IN-PLANE AND THICKNESS EXPANSION OF A BONDED LAMINATE HELD FLAT

Result

A laminate consists of perfectly bonded isotropic layers. Layer i has volume fraction V_i, Young's modulus E_i, Poisson ratio ν_i and linear expansion coefficient a_i. Its biaxial modulus is

M_i = E_i/(1 − ν_i).

If the laminate is held flat without a net in-plane force, and its two faces are free of traction, its in-plane expansion coefficient is

a_p = Σ V_i M_i a_i / Σ V_i M_i,   (1)

and its thickness expansion coefficient is

a_z = Σ V_i [a_i + 2ν_i (a_i − a_p)/(1 − ν_i)].   (2)

All sums run over the layers. The in-plane coefficient is a mean weighted by stiffness. The thickness coefficient is the mean weighted by volume plus a Poisson term from the in-plane stresses that the layers exert on each other.

Premises and conventions

The z axis is normal to the layers, and x and y lie in their plane. Layer i has thickness h_i at the reference temperature, and the total thickness is h = Σ h_i. The layers cover the same area, so V_i = h_i/h and Σ V_i = 1. Tensile stress and elongation are positive. The temperature rise from the reference state is ΔT.

P1. Each layer is homogeneous, isotropic and linearly elastic, with E_i > 0 and −1 < ν_i < 1/2. Strains are small. E_i, ν_i and a_i are constant over the temperature rise, and the temperature is uniform.

P2. The reference state is free of stress.

P3. Bonding is perfect: the displacement is continuous across each interface.

P4. The laminate is held flat: planes parallel to the layers remain planes parallel to the layers, so the displacement u_z depends on z alone.

P5. The constraint that keeps the laminate flat acts at the edges. It supplies couples but no net in-plane force. The top and bottom faces carry no traction.

P6. The region considered is the interior, where stress and strain do not depend on x or y.

Proof

Step 1. All layers share the same in-plane strain.

Within a layer, the definition of shear strain gives ∂u_x/∂z = 2ε_xz − ∂u_z/∂x. The last term vanishes by P4. Therefore

∂ε_xx/∂z = ∂/∂x (∂u_x/∂z) = 2 ∂ε_xz/∂x = 0,

where the last equality follows from P6. The same argument with y in place of x gives ∂ε_yy/∂z = 0. For the in-plane shear strain,

2 ∂ε_xy/∂z = ∂/∂y (2ε_xz) + ∂/∂x (2ε_yz) = 0.

The three in-plane strains are thus constant within each layer. At an interface u_x and u_y are continuous at every point of the plane, so their derivatives along x and y are continuous too. The constants are therefore the same in all layers. They are written ε_x, ε_y and ε_xy.

Step 2. The stresses on planes parallel to the layers vanish.

Without body forces, equilibrium along z reads

∂σ_xz/∂x + ∂σ_yz/∂y + ∂σ_zz/∂z = 0.

The first two terms vanish by P6, so σ_zz is constant within a layer. Traction is continuous across an interface, so this constant is the same throughout the stack. It is zero at the free faces, and hence σ_zz = 0 everywhere in the interior. Equilibrium along x and y gives σ_xz = 0 and σ_yz = 0 in the same way.

Step 3. Each layer obeys Hooke's law in plane stress.

With σ_zz = 0, Hooke's law with thermal strain is

ε_x − a_i ΔT = (σ_x,i − ν_i σ_y,i)/E_i,
ε_y − a_i ΔT = (σ_y,i − ν_i σ_x,i)/E_i.

Solving this pair for the stresses gives

σ_x,i = E_i [(ε_x − a_i ΔT) + ν_i (ε_y − a_i ΔT)]/(1 − ν_i²),
σ_y,i = E_i [(ε_y − a_i ΔT) + ν_i (ε_x − a_i ΔT)]/(1 − ν_i²).

The shear stress is σ_xy,i = E_i ε_xy/(1 + ν_i).

Step 4. The in-plane strain is equal in all directions.

Subtracting the two normal stresses gives

σ_x,i − σ_y,i = E_i (ε_x − ε_y)/(1 + ν_i).

By P5 the net force per unit width vanishes along both axes: Σ h_i σ_x,i = 0 and Σ h_i σ_y,i = 0. Their difference, divided by h, is

(ε_x − ε_y) Σ V_i E_i/(1 + ν_i) = 0.

Each term of the sum is positive by P1, so ε_x = ε_y. The net shear force also vanishes, which gives ε_xy Σ V_i E_i/(1 + ν_i) = 0 and hence ε_xy = 0. The common normal strain is written a_p ΔT, which defines a_p.

Step 5. Force balance fixes a_p.

With equal strains, the bracket in Step 3 becomes (1 + ν_i)(a_p − a_i)ΔT. Since 1 − ν_i² = (1 − ν_i)(1 + ν_i), both normal stresses in layer i equal

σ_i = M_i (a_p − a_i) ΔT.   (3)

The condition Σ V_i σ_i = 0 then reads

a_p Σ V_i M_i = Σ V_i M_i a_i,

which is formula (1).

Step 6. The thickness strains add up to a_z.

The normal strain of layer i along z follows from Hooke's law with σ_zz = 0:

ε_z,i = a_i ΔT − 2ν_i σ_i/E_i.

Formula (3) gives σ_i/E_i = (a_p − a_i)ΔT/(1 − ν_i). Therefore

ε_z,i = [a_i + 2ν_i (a_i − a_p)/(1 − ν_i)] ΔT.   (4)

Perfect bonding leaves no gaps, so the thickness change of the stack is the sum of the layer changes:

Δh = Σ h_i ε_z,i.

The thickness coefficient is defined by a_z = Δh/(h ΔT). Inserting (4) and h_i = V_i h gives formula (2), which completes the proof.

Consequences

Range of a_p. The weights V_i M_i are positive. Hence a_p lies between the smallest and the largest a_i.

Order of the layers. Formulas (1) and (2) contain sums over layers and no positions. Rearranging the layers changes neither coefficient. Layers of the same material can be combined by adding their volume fractions.

Two materials. Let ā = V_1 a_1 + V_2 a_2 be the volume-weighted mean and let β_i = ν_i/(1 − ν_i). Formula (1) gives

a_1 − a_p = −V_2 M_2 (a_2 − a_1)/(V_1 M_1 + V_2 M_2),
a_2 − a_p = V_1 M_1 (a_2 − a_1)/(V_1 M_1 + V_2 M_2).

Inserting both differences into (2) gives

a_z − ā = 2V_1 V_2 (a_2 − a_1)(β_2 M_1 − β_1 M_2)/(V_1 M_1 + V_2 M_2).   (5)

For a_2 > a_1, the thickness coefficient exceeds ā when β_2 M_1 > β_1 M_2. When the two Poisson ratios are equal and positive, this condition reduces to M_1 > M_2: the material with the lower expansion is the stiffer one.

One very stiff material. Let M_1 grow without bound at fixed Poisson ratios and fixed nonzero V_1. Then a_p tends to a_1, and (2) tends to

a_z = V_1 a_1 + V_2 [a_2 + 2β_2 (a_2 − a_1)].

The stiff material then sets the in-plane expansion, while the Poisson term of the other material remains in the thickness expansion.

The couple that holds the stack flat. Let z_i be the height of the middle of layer i. The couple per unit width is

m = ∫ σ z dz = Σ σ_i h_i z_i,   (6)

because σ_i is constant within a layer and the integral of z over that layer is h_i z_i. Moving the origin of z by a distance d changes m by a multiple of d Σ σ_i h_i, which is zero. The couple is therefore independent of the origin. In a stack that is symmetric about its midplane, the contributions of mirrored layers cancel when z is measured from that plane, and m = 0.

Numerical illustration: a polyimide and copper redistribution stack

The model stack has, from bottom to top, 10 µm of polyimide, 4 µm of copper and 6 µm of polyimide. The copper is a continuous, unpatterned sheet. The stack is free of stress at 293 K and is heated by 50 K while edge couples hold it flat.

The model polyimide is isotropic, with an assumed Young's modulus of 3 GPa, an assumed Poisson ratio of 0.35 and an assumed expansion coefficient of 35 ppm/K.

For copper, the room-temperature elastic constants compiled by D. N. Blaschke are C11 = 168.3 GPa, C12 = 121.2 GPa and C44 = 75.7 GPa. The linear expansion coefficient compiled by Kaye and Laby Online (NPL) is 16.5 ppm/K at 293 K. The model keeps these values constant during heating.

Isotropic moduli for the copper layer. The layer is modelled as an aggregate of grains with random orientations. A cubic crystal expands equally in all directions, so the grains share one expansion coefficient and uniform heating alone creates no stress between them.

The elastic constants belong to a single crystal and must be averaged. For a uniform dilation the stiffness eigenvalue is 3B = C11 + 2C12, which is independent of orientation. For traceless strains the eigenvalues are C11 − C12, twice, and 2C44, three times. An isotropic body has the eigenvalue 2G five times. Averaging the stiffness over all orientations preserves the trace in this five-dimensional space, so

10 G_V = 2(C11 − C12) + 6C44.

This is the Voigt average. The same argument applied to the compliance gives the Reuss average:

5/(2G_R) = 2/(C11 − C12) + 3/(2C44).

The results are B = 137 GPa, G_V = 54.8 GPa and G_R = 40.1 GPa. The model adopts Hill's choice G = (G_V + G_R)/2 = 47.5 GPa as an assumption. The isotropic relations

E = 9BG/(3B + G),   ν = (3B − 2G)/[2(3B + G)]

then give E = 128 GPa and ν = 0.345 for the copper layer.

In-plane expansion. The volume fractions are 0.200 for copper and 0.800 for polyimide. The biaxial moduli are 195 GPa for copper and 4.62 GPa for polyimide. Formula (1) gives

a_p = 18.1 ppm/K.

By (3), the copper carries a stress of 15.6 MPa and the polyimide a stress of −3.90 MPa. The copper is in tension and the polyimide in compression.

Thickness expansion. By (4), the thickness strain per kelvin is 14.8 ppm/K in the copper and 53.2 ppm/K in the polyimide. Weighting these values by the volume fractions gives

a_z = 45.5 ppm/K.

The volume-weighted mean ā is 31.3 ppm/K. The thickness coefficient exceeds this mean, and it also exceeds the coefficient of either material. The copper restrains the polyimide in the plane, and the resulting compression makes the polyimide expand further along z.

The thickness coefficient a_z passes through a maximum at a small volume fraction of copper. The plot shows a_z, a_p and the volume-weighted mean ā from pure polyimide to pure copper, with the elastic moduli, Poisson ratios and expansion coefficients of both materials held at the values above. The vertical line marks the model stack, with a copper fraction of 0.200.

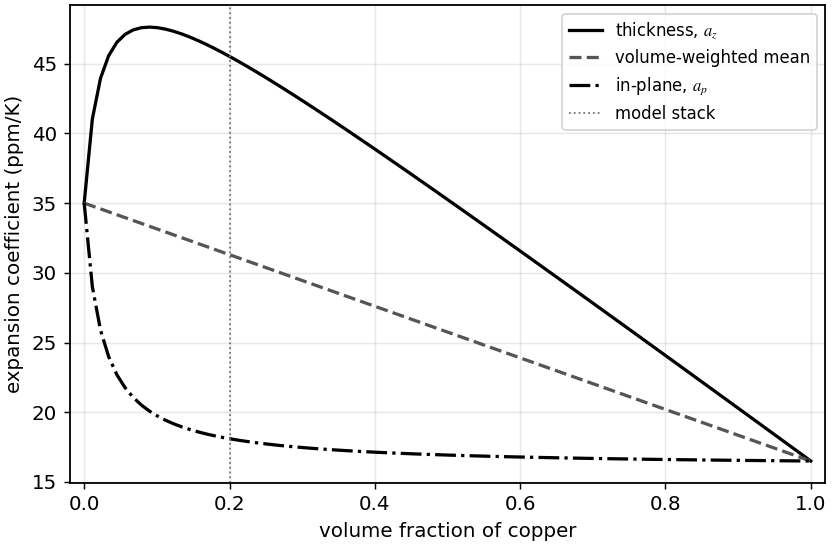

The stack thickens by Δh = a_z h ΔT = 45.5 nm. Formula (6) gives a holding couple per unit width of 1.56 × 10⁻⁴ N, which is the same unit as N·m per metre. Its positive sign follows the convention that tension at larger z contributes positively.

Effect of the averaging choice. Repeating the calculation with each average for the shear modulus of copper gives:

Shear modulus | a_p (ppm/K) | a_z (ppm/K)
--- | --- | ---
Reuss, G_R | 18.28 | 45.29
Hill, G | 18.10 | 45.52
Voigt, G_V | 17.97 | 45.70

The table uses M = 18BG/(3B + 4G) and 2ν/(1 − ν) = 2(3B − 2G)/(3B + 4G), which follow from the isotropic relations for E and ν. All stack values are results of the model with the assumed polyimide parameters.